# Strain-limited tin incorporation from one site and one strain mode

If Sn enlarges the lattice of Ge, a Ge$_{1-x}$Sn$_x$ film on Ge is compressed until it has fully relaxed, and the compression raises the cost of adding more Sn. The Sn fraction therefore limits itself. One lattice site with two states, coupled to one strain mode, is enough to derive this limit in closed form. At each **Predict**, settle on an answer before reading on.

## Premises

1. **Lattice.** The film grows along [001] on a thick Ge substrate of lattice parameter $a_0$. It has the diamond structure, with volume per atom $V=a_0^3/8$. Its stress-free lattice parameter is $a(x)=a_0(1+\eta x)$, so that $\eta=d\ln a/dx$ at $x=0$. We take $\eta>0$. All lattice parameters refer to the growth temperature $T$.
2. **Elasticity.** The film is linearly elastic. Strains are differences of lattice parameter divided by $a_0$, and tension is positive. The elastic constants and $V$ are independent of $x$, and the top layer has the same values as the film.
3. **Relaxation.** The in-plane lattice parameter is $a_\parallel=a_0(1+e)$. The degree of relaxation, $R=(a_\parallel-a_0)/(a(x)-a_0)$, is prescribed and lies between 0 (coherent) and 1 (fully relaxed). The buried film sets $a_\parallel$, which stays constant while a surface atom is exchanged.
4. **Local surface equilibrium.** A surface site exchanges Ge and Sn with a reservoir of fixed temperature and chemical potentials. Burial freezes the site without changing its occupation probabilities. No separate Sn phase forms.
5. **Ideal mixing.** Apart from the energy of uniform strain, replacing Ge by Sn costs a free energy $\Delta_0$ that is independent of $x$ and $R$. It includes the reservoir's chemical potentials and the local distortion around the Sn atom.

Premises 1 and 3 give $e=R\eta x$. The elastic strain in the plane is then

$$\varepsilon=e-\eta x=-(1-R)\,\eta x. \tag{1}$$

## Step 1: the strain mode

The film is clamped in the plane and free at the top. Its one free elastic coordinate is the vertical strain $\varepsilon_z$. For a cubic crystal with both in-plane strains equal to $\varepsilon$ and no shear, the energy density is

$$u=(C_{11}+C_{12})\,\varepsilon^2+2C_{12}\,\varepsilon\,\varepsilon_z+\tfrac12 C_{11}\,\varepsilon_z^2 .$$

> **Predict.** For $C_{12}>0$, which way does the vertical spacing move under in-plane compression? Does this motion stiffen or soften the film?

Setting $\partial u/\partial\varepsilon_z=0$ gives $\varepsilon_z=-2(C_{12}/C_{11})\,\varepsilon$, so the compressed film expands vertically. Substitution gives

$$u=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{2}$$

The last term of the biaxial modulus $M$ is the softening due to the free mode. The stress along each in-plane axis is $\sigma=M\varepsilon$, and the vertical stress is zero.

## Step 2: the two-state site

Take a uniformly strained patch of $N$ atoms in the top layer. Of these, $N-1$ are held fixed with mean Sn fraction $x$. The remaining site holds Ge ($s=0$) or Sn ($s=1$). The patch has composition $x+(s-x)/N$, and at fixed $e$ its elastic energy is

$$E_s=NVM\left[\varepsilon-\frac{\eta\,(s-x)}{N}\right]^2 .$$

> **Predict.** The stored energy is quadratic in $\varepsilon$. In a large patch, is the cost $E_1-E_0$ of one exchange quadratic or linear in $\varepsilon$?

The $\varepsilon^2$ terms cancel in the difference:

$$E_1-E_0=-2VM\eta\,\varepsilon+\frac{VM\eta^2(1-2x)}{N}.$$

We take $N\to\infty$, which removes the second term. With equation (1), the cost is

$$\Delta E=-2\sigma V\eta=2VM\eta^2(1-R)\,x. \tag{3}$$

The cost is linear in the strain. It is the work done against the existing stress when a volume $V$ acquires the extra stress-free strain $\eta$. The factor 2 counts the two stressed directions, and the stress-free vertical direction contributes nothing.

## Step 3: the site reproduces the film

The two states have Boltzmann weights 1 and $\exp[-(\Delta_0+\Delta E)/k_BT]$, where $k_B$ is Boltzmann's constant. The probability $p$ of finding Sn obeys

$$\frac{p}{1-p}=\exp\left(-\frac{\Delta_0+\Delta E}{k_BT}\right).$$

Define the strain-free incorporation $x_0$ as the value of $p$ when $\Delta E=0$, with the same reservoir. Then $\exp(-\Delta_0/k_BT)=x_0/(1-x_0)$.

> **Predict.** The probability $p$ depends on $x$ through $\Delta E$. What condition closes the problem, and how many solutions does it have?

In steady growth each buried layer has the composition of the film beneath it, so $p=x$. This gives

$$\frac{x}{1-x}=\frac{x_0}{1-x_0}\,\exp(-Ax), \tag{4}$$

with

$$A=A_0(1-R),\qquad A_0=\frac{2VM\eta^2}{k_BT}. \tag{5}$$

As $x$ goes from 0 to 1, the left side of equation (4) rises from zero to infinity, while the right side is positive and does not rise. There is therefore one solution, which we call $x_s$. It equals $x_0$ for $R=1$ and lies below $x_0$ for $R<1$.

Taking the logarithm solves the model in closed form, with the relaxation as a function of the composition:

$$R=1-\frac{1}{A_0x_s}\ln\frac{x_0(1-x_s)}{x_s(1-x_0)}. \tag{6}$$

## Step 4: the dilute limit

For $A>0$, multiply equation (4) by $A(1-x)\exp(Ax)$:

$$Ax_s\exp(Ax_s)=Ax_0\,\frac{1-x_s}{1-x_0}. \tag{7}$$

> **Predict.** Let $x_0\to0$ with the product $Ax_0$ held fixed. What remains of the last fraction, and which function inverts the left side?

Since $0<x_s<x_0$, the fraction tends to 1. The Lambert function $W(y)$ is defined for $y\ge0$ as the non-negative solution of $W\exp W=y$. Hence $Ax_s\to W(Ax_0)$, and the dilute composition is

$$\boxed{\,x_W=\frac{W(Ax_0)}{A},\qquad A=\frac{2VM\eta^2(1-R)}{k_BT}\,} \tag{8}$$

An equivalent form is $x_W=x_0\exp(-w)$, where $w=Ax_W=W(Ax_0)$ is the elastic cost of one Sn atom in units of $k_BT$. As $R\to1$, $w$ tends to zero and $x_W$ tends to $x_0$.

> **Predict.** At finite $x_0$, does the two-state site give more or less Sn than equation (8)?

It gives more. The fraction in equation (7) lies between 1 and $1/(1-x_0)$, and $W$ is an increasing function, so

$$W(Ax_0)<Ax_s<W\!\left(\frac{Ax_0}{1-x_0}\right).$$

The ratio $W(y)/y=\exp[-W(y)]$ decreases with $y$. The right-hand member is therefore smaller than $W(Ax_0)/(1-x_0)$, and

$$1<\frac{x_s}{x_W}<\frac{1}{1-x_0}. \tag{9}$$

This bound holds for every $A>0$. It proves that equation (8) is the exact dilute limit of the one-site model, however strong the elastic coupling.

## Step 5: comparison with the general statement

Now let every site of the top layer exchange atoms. The layer has a variable Sn fraction $c$ and sits on a template of fixed $e$. Its free energy per atom, measured relative to the reservoir, is

$$f(c)=\Delta_0c+k_BT\left[c\ln c+(1-c)\ln(1-c)\right]+VM(e-\eta c)^2 .$$

> **Predict.** Does minimising $f$ change the coefficient $A$ found from a single site?

At fixed $e$ the condition $\partial f/\partial c=0$ reads

$$\Delta_0+k_BT\ln\frac{c}{1-c}-2VM\eta\,(e-\eta c)=0. \tag{10}$$

This is a minimum, because $\partial^2f/\partial c^2=k_BT/[c(1-c)]+2VM\eta^2$ is positive. Inserting the steady-growth values $c=x$ and $e=R\eta x$ turns equation (10) into equation (4), with the same $A$. The single site and the whole layer give the same composition.

For dilute Sn the square bracket in $f$ becomes $c(\ln c-1)$, and the logarithm in equation (10) becomes $\ln c$. The strain-free solution is then $x_0=\exp(-\Delta_0/k_BT)$, and the strained one obeys $x=x_0\exp(-Ax)$. Its solution is equation (8), which is thus the general statement for dilute Sn under premises 1 to 5.

> **Predict.** The elastic energy per atom of the film is $VM\eta^2(1-R)^2x^2$. Its derivative contains $(1-R)^2$. Why does $A$ contain the first power?

Differentiating at constant $R$ changes both the composition and $e=R\eta x$. The two contributions are

$$2VM\eta^2(1-R)^2x=2VM\eta^2(1-R)\,x-2VM\eta^2R(1-R)\,x .$$

The first term on the right is the exchange cost of equation (3). The second is the energy released when the in-plane lattice expands to follow the composition. Premise 3 excludes that expansion during an exchange. The derivative is therefore taken at fixed $a_\parallel$, and the prescribed $R$ is inserted afterwards.

## Step 6: numbers

Take a film with $R$ = 0.9 and $x_0$ = 0.14, growing at 300 °C (573.15 K). The compiled elastic constants of Ge are $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (Råsander 2015, temperature not stated). We assume that they apply to the alloy at the growth temperature. We also take the assumed model parameters $a_0$ = 0.57 nm and $\eta$ = 0.15. The results below belong to this model film.

These inputs give $M$ = 141 GPa, $V$ = 23.1 Å³ and $k_BT$ = 49.4 meV. Equation (5) then gives $A_0$ = 18.6 and $A$ = 1.86.

The argument of the Lambert function is $Ax_0$ = 0.260, so $w$ = 0.211 and

**$x_W$ = 0.113.**

At this composition the residual strain is −0.170 %, the in-plane stress is −240 MPa, and each Sn atom costs an extra 10.4 meV. Replacing $1-R$ by $(1-R)^2$ would give $x$ = 0.136 instead.

The table compares equation (8) with the root of equation (4) at equal $x_0$.

| $R$ | $A$ | $x_W$ (dilute) | $x_s$ (two-state site) | $x_s/x_W-1$ |
|---|---|---|---|---|
| 0 | 18.6 | 0.0526 | 0.0551 | 4.8 % |
| 0.5 | 9.30 | 0.0718 | 0.0750 | 4.4 % |
| 0.9 | 1.86 | 0.113 | 0.116 | 2.3 % |
| 1 | 0 | 0.14 | 0.14 | 0 |

Each entry in the last column is below the bound of 16.3 % set by equation (9). To follow the dilute limit, start from the row $R$ = 0.9, divide $x_0$ by 100 and multiply $A$ by 100. The value of $w$ is unchanged, and the relative difference falls to 0.022 %.

## Step 7: the effect of the remaining strain

> **Predict.** At $R$ = 0.9 one tenth of the misfit remains. Is the loss $x_0-x_W$ more or less than one tenth of the loss in the coherent film?

Differentiating $\ln x_W=\ln x_0-Ax_W$ gives

$$\frac{\partial x_W}{\partial R}=\frac{A_0x_W^2}{1+w},\qquad \frac{\partial\ln x_W}{\partial\ln x_0}=\frac{1}{1+w}. \tag{11}$$

As $R$ rises, $x_W$ grows and $w$ falls, so the first derivative increases. It is 0.0260 at $R=0$ and 0.197 at $R$ = 0.9. The last tenth of the relaxation therefore recovers more Sn than any earlier tenth. The remaining loss is 0.0266, against 0.0874 for the coherent film. Their ratio is 0.30, which is more than one tenth.

The Sn fraction climbs most steeply just before full relaxation, as the plot of $x_W$ and $x_s$ against $R$ shows for $x_0$ = 0.14 and $A_0$ = 18.6. The two-state curve lies slightly above the dilute one, and they meet at $x_0$ only when $R=1$. At the marked $R$ = 0.9, both are still well short of that value.

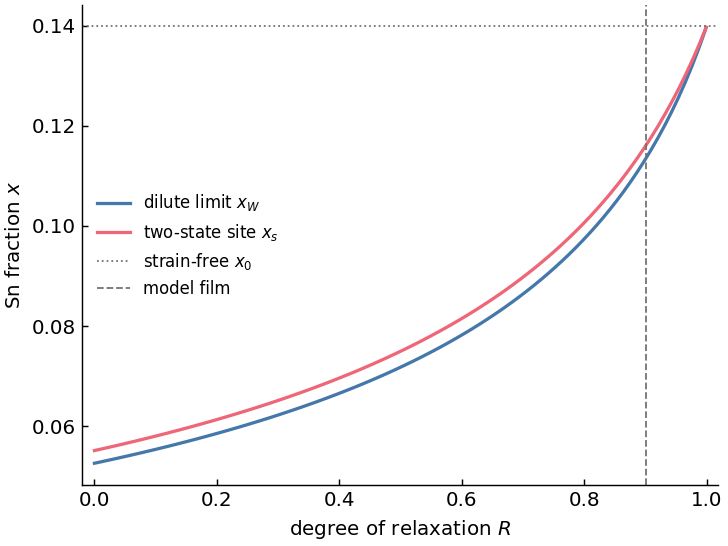

The second derivative in equation (11), taken with respect to $\ln x_0$, measures the response to the reservoir. It is 0.826 at $R$ = 0.9 and 0.505 at $R=0$. Both values are below 1, because added Sn raises the compression that opposes further Sn.

> **Predict.** With the same reservoir and temperature, what relaxation is needed to reach $x$ = 0.13?

Solving $x=x_0\exp(-Ax)$ for $R$ gives the dilute form of equation (6):

$$R=1-\frac{\ln(x_0/x)}{A_0x}.$$

The target requires $R$ = 0.969, while the two-state site, through equation (6), requires $R$ = 0.965. For a target above $x_0$ both logarithms are negative and both formulas demand $R>1$, outside the range of premise 3. Within that range, relaxation raises the Sn fraction up to $x_0$, and a higher fraction requires a reservoir with a larger $x_0$.